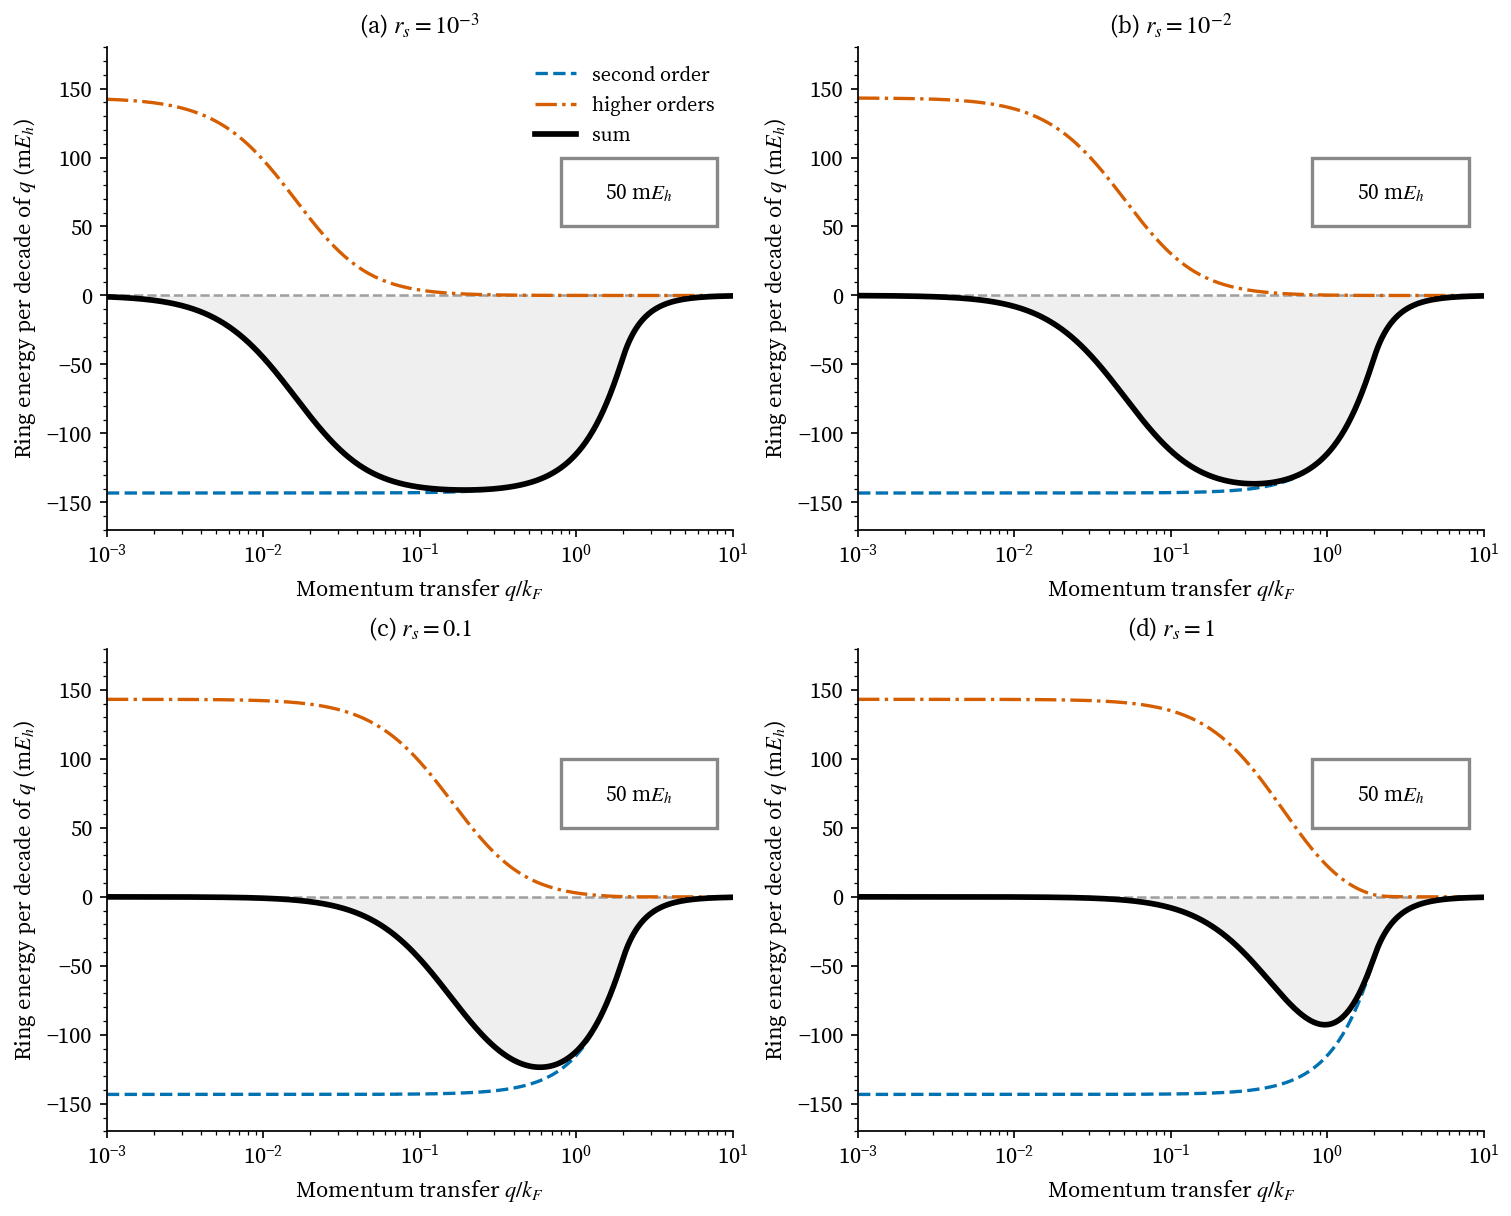

How much correlation energy does each electron in a dense uniform electron gas gain when the density rises a thousandfold? That compression divides $r_s$, the radius of the sphere holding one electron in Bohr radii, by ten. The curves give the ring-approximation energy per electron and per decade of momentum transfer $q$, so areas on these axes are energies.

The blue curve is the same in all four panels. Any change in the shaded area must therefore come from the orange curve. From (c) to (a) it keeps its plateau height and very nearly its shape, and slides sideways. In (d) its step runs into the Fermi wavevector $k_F$, where the blue curve falls away too, and its foot is cut short. The estimate therefore uses (a) and (c), where $r_s \ll 1$.

**Readings**

- Plateau height of the orange curve: $H = 143 \pm 2$ m$E_h$ per decade.
- Sideways shift: find where the orange curve passes half its plateau height in (a), then in (c). With each position read to 10%, the two lie $1.00 \pm 0.06$ decades apart.

**Estimate**

Panels (a) and (c) differ by two decades in $r_s$, so the shift is $0.50 \pm 0.03$ decades of $q$ per decade of $r_s$. This is the mark of screening, whose wavevector, in units of $k_F$, scales as $\sqrt{r_s}$. Sliding a step of height $H$ changes the area under it by height times shift:

$$143 \times 0.50 \approx 72 \pm 4\ \text{m}E_h .$$

As long as $r_s \ll 1$, each thousandfold compression lowers the energy per electron by this amount. A constant step per decade means a logarithm, $\varepsilon \approx A \ln r_s + \text{const}$, with

$$A = \frac{72 \pm 4}{\ln 10} \approx 31 \pm 2\ \text{m}E_h .$$

The exact high-density coefficient is $(1-\ln 2)/\pi^2$ hartree, or 31.1 m$E_h$. It holds for the full correlation energy too, because the second-order exchange left out here tends to a constant, with no slope in $\ln r_s$.

The gas is nonrelativistic by construction; real electrons at the densities of (a) and (b) would not be.